\section{Width of the oxygen-vacancy formation-energy window}

At a fixed Fermi level, the formation energy of an oxygen vacancy in a binary oxide $\mathrm{M}_x\mathrm{O}_y$ is lower in the metal-rich limit than in the oxygen-rich limit by
\begin{equation}
W = E^f_{\text{O-rich}} - E^f_{\text{M-rich}} = \frac{|\Delta H_f|}{y} .
\label{eq:result}
\end{equation}
Here $\Delta H_f<0$ is the formation enthalpy per formula unit at zero temperature, and the oxide is the only stable compound between its metal and $\mathrm{O_2}$. For $\mathrm{In_2O_3}$ between In metal and $\mathrm{O_2}$, this gives $W=|\Delta H_f|/3$.

\subsection{Conventions}

All energies refer to zero temperature and zero pressure, where enthalpy, Gibbs energy and energy coincide. Let $E_{\text{ox}}$ be the energy of the bulk oxide per formula unit, $E_{\mathrm M}$ that of the bulk metal per atom, and $E_{\mathrm{O_2}}$ that of an isolated oxygen molecule. Then
\begin{equation}
\Delta H_f = E_{\text{ox}} - xE_{\mathrm M} - \frac{y}{2}E_{\mathrm{O_2}} .
\label{eq:dhf}
\end{equation}
Zero-point energies are either included in all three terms or left out of all three.

The two limits are defined by coexistence:
\begin{itemize}
\item In the oxygen-rich limit the oxide is in equilibrium with $\mathrm{O_2}$ in its zero-temperature reference state.
\item In the metal-rich limit the oxide is in equilibrium with the bulk metal.
\end{itemize}

The vacancy has charge $+q$ in units of the elementary charge. The $q$ electrons it gives up go to a reservoir at energy $E_v+E_F$, where $E_v$ is the valence-band edge of the host and $E_F$ is the Fermi level measured from that edge. A host cell has energy $E_{\text{host}}$. The same cell with one vacancy of charge $+q$ has energy $E_{\text{def}}^{q}$.

The numerical examples use a model oxide with the composition of $\mathrm{In_2O_3}$ and an assumed formation enthalpy $\Delta H_f=-9$ eV per formula unit. They are results for the model, and equation \eqref{eq:result} gives
\begin{equation}
W = 3\ \text{eV} .
\end{equation}
The formation enthalpy per atom is $\Delta H_f/(x+y)$, which is $-1.80$ eV in the model. In terms of this quantity the width is $(x+y)/y$ times its magnitude, or $5/3$ times for $\mathrm{In_2O_3}$. A tabulated enthalpy must therefore be identified as per atom or per formula unit before it is divided.

\subsection{Route 1: bounds on the chemical potentials}

\paragraph{Step 1: the formation energy is linear in the oxygen chemical potential.}
Making the vacancy moves one oxygen atom from the host to a reservoir with chemical potential $\mu_{\mathrm O}$. Measure the chemical potentials from the elements:
\begin{equation}
\Delta\mu_{\mathrm O}=\mu_{\mathrm O}-\tfrac12E_{\mathrm{O_2}},\qquad
\Delta\mu_{\mathrm M}=\mu_{\mathrm M}-E_{\mathrm M}.
\end{equation}
The formation energy is then
\begin{equation}
E^f_q = a_q(E_F)+\Delta\mu_{\mathrm O},
\label{eq:ef}
\end{equation}
with
\begin{equation}
a_q(E_F)=E_{\text{def}}^{q}-E_{\text{host}}+\tfrac12E_{\mathrm{O_2}}+q(E_v+E_F).
\end{equation}
At fixed $q$ and $E_F$ the term $a_q$ is a constant, and the slope of $E^f_q$ against $\Delta\mu_{\mathrm O}$ is $+1$.

\paragraph{Step 2: the oxide ties the two chemical potentials together.}
Equilibrium with the bulk oxide requires $x\mu_{\mathrm M}+y\mu_{\mathrm O}=E_{\text{ox}}$. Subtracting the energies of the elements and using \eqref{eq:dhf} gives
\begin{equation}
x\,\Delta\mu_{\mathrm M}+y\,\Delta\mu_{\mathrm O}=\Delta H_f .
\label{eq:line}
\end{equation}
One of the two chemical potentials remains free.

\paragraph{Step 3: the elements bound the free variable.}
If $\Delta\mu_{\mathrm M}$ were positive, atoms could lower their energy by leaving the reservoir and joining bulk metal, so metal would precipitate. The same argument applies to oxygen and $\mathrm{O_2}$. Equilibrium therefore requires
\begin{equation}
\Delta\mu_{\mathrm M}\le0,\qquad \Delta\mu_{\mathrm O}\le0 .
\end{equation}
Solving \eqref{eq:line} for $\Delta\mu_{\mathrm M}$ and inserting it in the first inequality gives $\Delta H_f-y\,\Delta\mu_{\mathrm O}\le0$. With the second inequality, the allowed interval is
\begin{equation}
\frac{\Delta H_f}{y}\le\Delta\mu_{\mathrm O}\le0 .
\label{eq:interval}
\end{equation}
The lower end has $\Delta\mu_{\mathrm M}=0$ and is the metal-rich limit. The upper end is the oxygen-rich limit.

\paragraph{Step 4: other compounds leave the interval whole.}
A further compound $\mathrm{M}_a\mathrm{O}_b$ with formation enthalpy $\Delta H'$ stays absent when
\begin{equation}
a\,\Delta\mu_{\mathrm M}+b\,\Delta\mu_{\mathrm O}\le\Delta H' .
\label{eq:other}
\end{equation}
On the line \eqref{eq:line} the left side is a linear function of $\Delta\mu_{\mathrm O}$. The inequality therefore holds on the whole interval if it holds at both ends, which means
\begin{equation}
\frac{\Delta H'}{b}\ge\frac{\Delta H_f}{y}
\quad\text{and}\quad
\frac{\Delta H'}{a}\ge\frac{\Delta H_f}{x}.
\label{eq:test}
\end{equation}
The premise that $\mathrm{M}_x\mathrm{O}_y$ is the only stable compound ensures both conditions: if either failed, the other compound would be stable at that end.

\paragraph{Step 5: subtract the end values.}
From \eqref{eq:ef} and \eqref{eq:interval},
\begin{equation}
W=E^f_q\big|_{\Delta\mu_{\mathrm O}=0}-E^f_q\big|_{\Delta\mu_{\mathrm O}=\Delta H_f/y}
=0-\frac{\Delta H_f}{y}=\frac{|\Delta H_f|}{y}.
\end{equation}

\paragraph{Consequence for charge states.}
The term $\Delta\mu_{\mathrm O}$ is the same for every $q$. It can be taken out of the minimum over charge states:
\begin{equation}
\min_q E^f_q=\Delta\mu_{\mathrm O}+\min_q a_q(E_F).
\end{equation}
The lowest formation energy thus shifts by the same $W$, and the Fermi levels at which the charge state changes stay in place.

As an example, let the model vacancy have the charge states $0$ and $+2$, an assumed neutral formation energy $a_0=4$ eV, and an assumed transition level $\varepsilon=2.5$ eV above the valence-band edge. Since $a_2$ has slope $2$ in $E_F$ and equals $a_0$ at $\varepsilon$, it is $a_2=a_0-2(\varepsilon-E_F)$. Two chosen Fermi levels give the following energies in eV.

\begin{center}
\begin{tabular}{ccccc}
$E_F$ & lowest state & O-rich & M-rich & difference\\
\hline
2.2 & $+2$ & 3.40 & 0.400 & 3\\
2.8 & $0$ & 4 & 1 & 3
\end{tabular}
\end{center}

The plot below shows the lowest formation energy of the model vacancy against the Fermi level in the two limits, with $\Delta H_f=-9$ eV, $a_0=4$ eV and $\varepsilon=2.5$ eV held fixed. The curves are 3 eV apart at every Fermi level, and both bend at $\varepsilon$, where the lowest state changes from $+2$ to $0$.

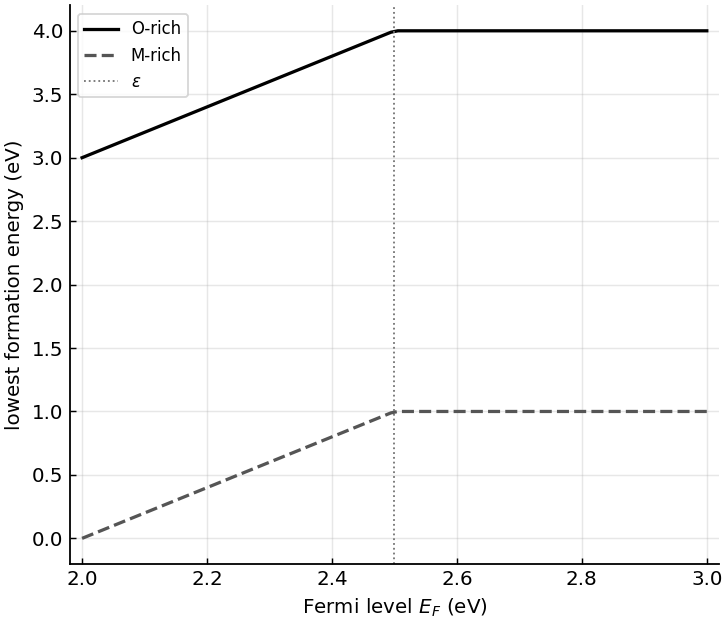

\paragraph{Consequence for the metal vacancy.}
The formation energy of a metal vacancy contains $+\Delta\mu_{\mathrm M}$ in place of $+\Delta\mu_{\mathrm O}$. By \eqref{eq:line}, $\Delta\mu_{\mathrm M}$ runs from $\Delta H_f/x$ in the oxygen-rich limit to $0$ in the metal-rich limit. The metal-vacancy energy at fixed Fermi level therefore rises by $|\Delta H_f|/x$, which is 4.50 eV in the model, while the oxygen-vacancy energy falls by $|\Delta H_f|/y$.

\subsection{Route 2: a closed reaction cycle}

This route uses balanced reactions and Hess's law. It needs no chemical potentials of the atoms and no inequalities for them. To avoid fractions of a formula unit, make $y$ vacancies in $y$ separate host cells. Write $[\text{host}]$ for a perfect cell and $[V^{q}]$ for a cell with one vacancy.

\paragraph{Step 1: vacancies in contact with oxygen.}
The removed atoms form molecules:
\begin{equation}
y\,[\text{host}]\;\longrightarrow\; y\,[V^{q}]+\frac{y}{2}\,\mathrm{O_2}+yq\,e^- .
\label{eq:ra}
\end{equation}
The energy of this reaction is $y\,E^f_{\text{O-rich}}$.

\paragraph{Step 2: vacancies in contact with metal.}
The removed atoms now oxidise the metal that coexists with the oxide:
\begin{equation}
y\,[\text{host}]+x\,\mathrm M\;\longrightarrow\; y\,[V^{q}]+\mathrm{M}_x\mathrm{O}_y+yq\,e^- .
\label{eq:rb}
\end{equation}
The $y$ oxygen atoms taken from the cells are the $y$ oxygen atoms of the new formula unit, and its $x$ metal atoms come from the metal. The reaction is balanced, and its energy is $y\,E^f_{\text{M-rich}}$. For $\mathrm{In_2O_3}$, three vacancies and two indium atoms yield one new formula unit.

\paragraph{Step 3: close the cycle.}
Run \eqref{eq:ra} forwards and \eqref{eq:rb} backwards. The host cells and the vacancy cells cancel. The electrons cancel as well, because both reactions deliver them at the same energy $E_v+E_F$. What remains is the decomposition of one formula unit:
\begin{equation}
\mathrm{M}_x\mathrm{O}_y\;\longrightarrow\;x\,\mathrm M+\frac{y}{2}\,\mathrm{O_2},
\end{equation}
with energy $-\Delta H_f$ by \eqref{eq:dhf}. Energy is a function of state, so
\begin{equation}
y\left(E^f_{\text{O-rich}}-E^f_{\text{M-rich}}\right)=-\Delta H_f .
\end{equation}
Division by $y$ gives \eqref{eq:result}. The sign follows from stability: decomposition costs energy, so the vacancy costs more in contact with oxygen.

The cancellation in step 3 shows that $W$ contains no property of the vacancy. Its relaxation energy, its charge and its lattice site affect both limits equally. An error in $E_{\text{def}}^{q}$ that is common to the two limits also drops out, whereas an error in $\Delta H_f$ enters $W$ divided by $y$.

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The Fermi level, measured from the host valence-band edge, is the same in the two limits.
\item The host and vacancy cells have the same energies in the two limits.
\item Zero-temperature energies describe all phases, including $\mathrm{O_2}$.
\item The oxide coexists with $\mathrm{O_2}$ at one limit and with its metal at the other.
\end{itemize}

Route 1 assumes in addition that each element has a well-defined chemical potential and that the reservoirs are in equilibrium with the bulk oxide. In return it gives the formation energy at every point of the interval and the test \eqref{eq:test} for competing compounds.

Route 2 assumes that the two reactions are balanced and that energy is a function of state. It compares the end points and says nothing about the conditions between them. The coexistence premise is what identifies the energy of \eqref{eq:rb} with the metal-rich limit.

The last two shared premises can be relaxed, and each then changes the width in a definite way.

\paragraph{Oxygen gas at finite temperature.}
Keep the zero-temperature energies for the condensed phases, but let the oxygen-rich limit be set by $\mathrm{O_2}$ gas at temperature $T$ and pressure $p$. Define
\begin{equation}
\delta(T,p)=\tfrac12\left[\mu_{\mathrm{O_2}}(T,p)-E_{\mathrm{O_2}}\right].
\end{equation}
The upper end of \eqref{eq:interval} moves from $0$ to $\delta$. The lower end is fixed by condensed phases and stays at $\Delta H_f/y$. Hence
\begin{equation}
W(T,p)=\frac{|\Delta H_f|}{y}+\delta(T,p)=\frac{|\Delta G_f(T,p)|}{y},
\label{eq:wt}
\end{equation}
where $\Delta G_f=\Delta H_f-y\,\delta$ is the Gibbs energy of formation from the metal and this gas, negative as long as the oxide is stable. Neglecting the entropies of the condensed phases therefore does not by itself lead to \eqref{eq:result}; the gas term $\delta$ must vanish too.

For an ideal gas,
\begin{equation}
\delta(T,p)=\delta(T,p_0)+\tfrac12k_BT\ln\frac{p}{p_0}.
\end{equation}
At $T=900$ K, with an assumed $\delta(T,p_0)=-1$ eV at the reference pressure $p_0$, the model window is 2 eV wide. Each tenfold reduction of the pressure narrows it by 0.0893 eV. It closes at the decomposition pressure $p_{\text{dec}}$, for which
\begin{equation}
\log_{10}\frac{p_{\text{dec}}}{p_0}=-\frac{2\,W(T,p_0)}{k_BT\ln10}=-22.4 .
\end{equation}

\paragraph{A second stable oxide.}
Let the model also contain a suboxide $\mathrm{M_2O}$ with an assumed formation enthalpy $\Delta H'=-3.4$ eV per formula unit. This lies below $\Delta H_f/3=-3$ eV, so the first condition in \eqref{eq:test} fails and $\mathrm{M_2O_3}$ no longer coexists with the metal. Its metal-rich limit is now coexistence with $\mathrm{M_2O}$. With equality in \eqref{eq:other}, the two conditions are
\begin{equation}
2\Delta\mu_{\mathrm M}+3\Delta\mu_{\mathrm O}=\Delta H_f,\qquad
2\Delta\mu_{\mathrm M}+\Delta\mu_{\mathrm O}=\Delta H' .
\end{equation}
Their difference gives the new lower end, $\Delta\mu_{\mathrm O}=(\Delta H_f-\Delta H')/2$. At zero temperature the width becomes
\begin{equation}
W'=\frac{|\Delta H_f|-|\Delta H'|}{2}=2.80\ \text{eV}.
\end{equation}
Route 2 gives the same expression when the removed oxygen turns $\mathrm{M_2O}$ into $\mathrm{M_2O_3}$: each formula unit takes up two oxygen atoms, and the reaction $\mathrm{M_2O}+\mathrm{O_2}\to\mathrm{M_2O_3}$ has the energy $\Delta H_f-\Delta H'$.